\section*{Wrong attempt: thermal conductivity at zero field}

This first attempt is wrong, and its thermal conductivity must not be used. I want the Lorenz ratio $L=\kappa/(\sigma T)$ of the electron fluid in graphene, with $\kappa$ defined at zero electric current.

My premises are a steady, uniform flow at small velocity $u$, linear response, and momentum relaxation with time $\tau$. I take $e>0$ and let $n$ be the hole density minus the electron density, with conjugate chemical potential $\mu$. The entropy density is $s$, the enthalpy density is $H=Ts+\mu n$, and the momentum density is $Hu/v^2$. A prime denotes $d/dx$, and $E=-(\phi+\mu/e)'$ is the electrochemical field, with $\phi$ the electric potential. Since the pressure obeys $P'=sT'+n\mu'$, momentum balance gives
\begin{equation}
u=D\,(enE-sT'),\qquad D=\frac{v^2\tau}{H}.
\label{eq:u}
\end{equation}
I define $u$ by the energy current $Hu$. The charge current $J$ and heat current $Q$ are then
\begin{equation}
J=enu+\sigma_Q\left(E+\frac{\mu}{eT}T'\right),\qquad
Q=Hu-\frac{\mu}{e}J ,
\label{eq:JQ}
\end{equation}
where $\sigma_Q$ is the conductivity at $u=0$ and $T'=0$. Inserting \eqref{eq:u} gives $J=\sigma E-\gamma T'$ and $Q=T\gamma E-\kappa_0T'$, with
\begin{equation}
\sigma=\sigma_Q+\frac{e^2n^2v^2\tau}{H},\qquad
\gamma=ensD-\frac{\mu\sigma_Q}{eT}.
\label{eq:sg}
\end{equation}
To isolate heat conduction I now set $E=0$ and read off
\begin{equation}
\kappa_{\rm wrong}=\kappa_0=Ts^2D+\frac{\mu^2\sigma_Q}{e^2T},\qquad
L_{\rm wrong}=\frac{\kappa_0}{\sigma T}.
\label{eq:wrong}
\end{equation}

\section*{Symptom}

I let $\sigma_Q\to0$ at $n\neq0$. Then $J=enu$, so zero current forces $u=0$, and \eqref{eq:JQ} gives $Q=0$. The thermal conductivity must vanish in this limit. Equation \eqref{eq:wrong} instead leaves $Ts^2D>0$.

\section*{Faulty line}

The faulty line is ``set $E=0$''. It leaves a current $J=-\gamma T'$, which carries heat along with charge. The definition of $\kappa$ requires $J=0$, hence a field $E=\gamma T'/\sigma$.

\section*{Mended derivation}

With that field, $Q=-\kappa T'$ and
\begin{equation}
\kappa=\kappa_0-\frac{T\gamma^2}{\sigma}.
\label{eq:open}
\end{equation}
I multiply by $\sigma$ and insert \eqref{eq:sg} and \eqref{eq:wrong}. The terms in $D^2$ and in $\sigma_Q^2$ cancel, leaving
\begin{equation}
\kappa_0\sigma-T\gamma^2
=\frac{\sigma_QD}{T}\,(Ts+\mu n)^2
=\frac{\sigma_QDH^2}{T}.
\end{equation}
Therefore
\begin{equation}
\kappa=\frac{v^2\tau H}{T}\,\frac{\sigma_Q}{\sigma},
\end{equation}
which vanishes as $\sigma_Q\to0$ at $n\neq0$, as required. Dividing by $\sigma T$ gives
\begin{equation}
L=\frac{L_{\rm DF}}{\left[1+(n/n_0)^2\right]^2},\qquad
L_{\rm DF}=\frac{v^2\tau H}{T^2\sigma_Q},\qquad
n_0^2=\frac{H\sigma_Q}{e^2v^2\tau}.
\label{eq:L}
\end{equation}
Here $H$ is taken at the actual $n$ and $T$.

\section*{Size of the error}

For the graphene model I take $\sigma_Q=Ce^2/(h\alpha^2)$ with an assumed coefficient $C$ = 0.76. The coupling $\alpha$ runs with temperature. I assume the flow $dv/d\ell=\alpha v/4$ at constant $\alpha v$, with $\ell=\ln(\Lambda/k_BT)$, so that
\begin{equation}
v=v_0\left(1+\frac{\alpha_0\ell}{4}\right),\qquad
\alpha=\frac{\alpha_0}{1+\alpha_0\ell/4}.
\end{equation}
The assumed parameters are $\alpha_0$ = 0.8, $v_0$ = 10⁶ m/s, $\Lambda$ = 1 eV and $\tau$ = 1 ps. At 75 K they give $\alpha$ = 0.398 and $\sigma_Q$ = 4.79 $e^2/h$.

For thermodynamics I use an ideal Dirac gas with fourfold degeneracy and $v$ fixed at its value for this temperature. With $\eta=\mu/k_BT$ and $f(y)=1/(e^y+1)$, the density of states $2\varepsilon/(\pi\hbar^2v^2)$ in each band and $P$ equal to half the energy density give
\begin{equation}
\begin{aligned}
n&=\frac{2}{\pi}\left(\frac{k_BT}{\hbar v}\right)^2
\int_0^\infty x\,[f(x-\eta)-f(x+\eta)]\,dx,\\
H&=\frac{3}{\pi}\frac{(k_BT)^3}{(\hbar v)^2}
\int_0^\infty x^2\,[f(x-\eta)+f(x+\eta)]\,dx.
\end{aligned}
\end{equation}

At neutrality $n=\mu=0$, so $\gamma=0$ and $\kappa_0=\kappa$: the slip causes no error there. The integral for $H$ becomes $3\zeta(3)$, and
\begin{equation}
L_{\rm DF}=\frac{18\,\zeta(3)}{C}\left(\frac{k_B}{e}\right)^2
\frac{k_BT\tau}{\hbar}\,\alpha^2 .
\end{equation}
In units of the Wiedemann--Franz value $L_0=\pi^2k_B^2/(3e^2)$ this is 13.5, so the model violates the Wiedemann--Franz law at neutrality.

To expose the slip I move off neutrality to $\eta$ = 0.5, assuming that $\sigma_Q$, $v$ and $\tau$ keep their neutral values. The density is then 1.07 × 10⁹ cm$^{-2}$, against $n_0$ = 1.29 × 10⁹ cm$^{-2}$. The results are
\begin{itemize}
\item wrong, at zero field: $L_{\rm wrong}/L_0$ = 7.82;
\item mended, at zero current: $L/L_0$ = 5.21.
\end{itemize}
Both use the same $\sigma$ and $T$, so the relative error in $L$ equals that in $\kappa$, namely $T\gamma^2/(\sigma\kappa)$. The slip overestimates both by 49.9 percent at this offset, and by zero at neutrality.

How does the slip change the Lorenz ratio as the fluid moves away from neutrality? The figure shows $L_{\rm wrong}/L_0$ and $L/L_0$ against $\eta$ at 75 K and $\tau$ = 1 ps, with $\sigma_Q$ and $v$ also held at their neutral values. The curves start together at $\eta=0$ and then separate: the mended ratio drops below the Wiedemann--Franz value within the plotted range, while the wrong one stays above it.

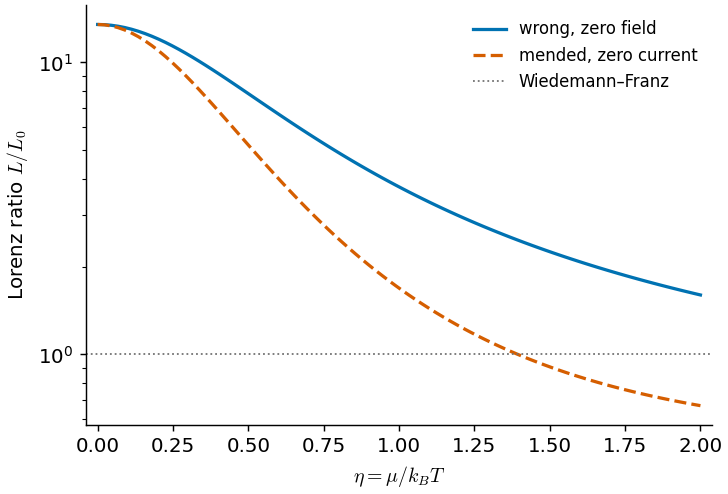

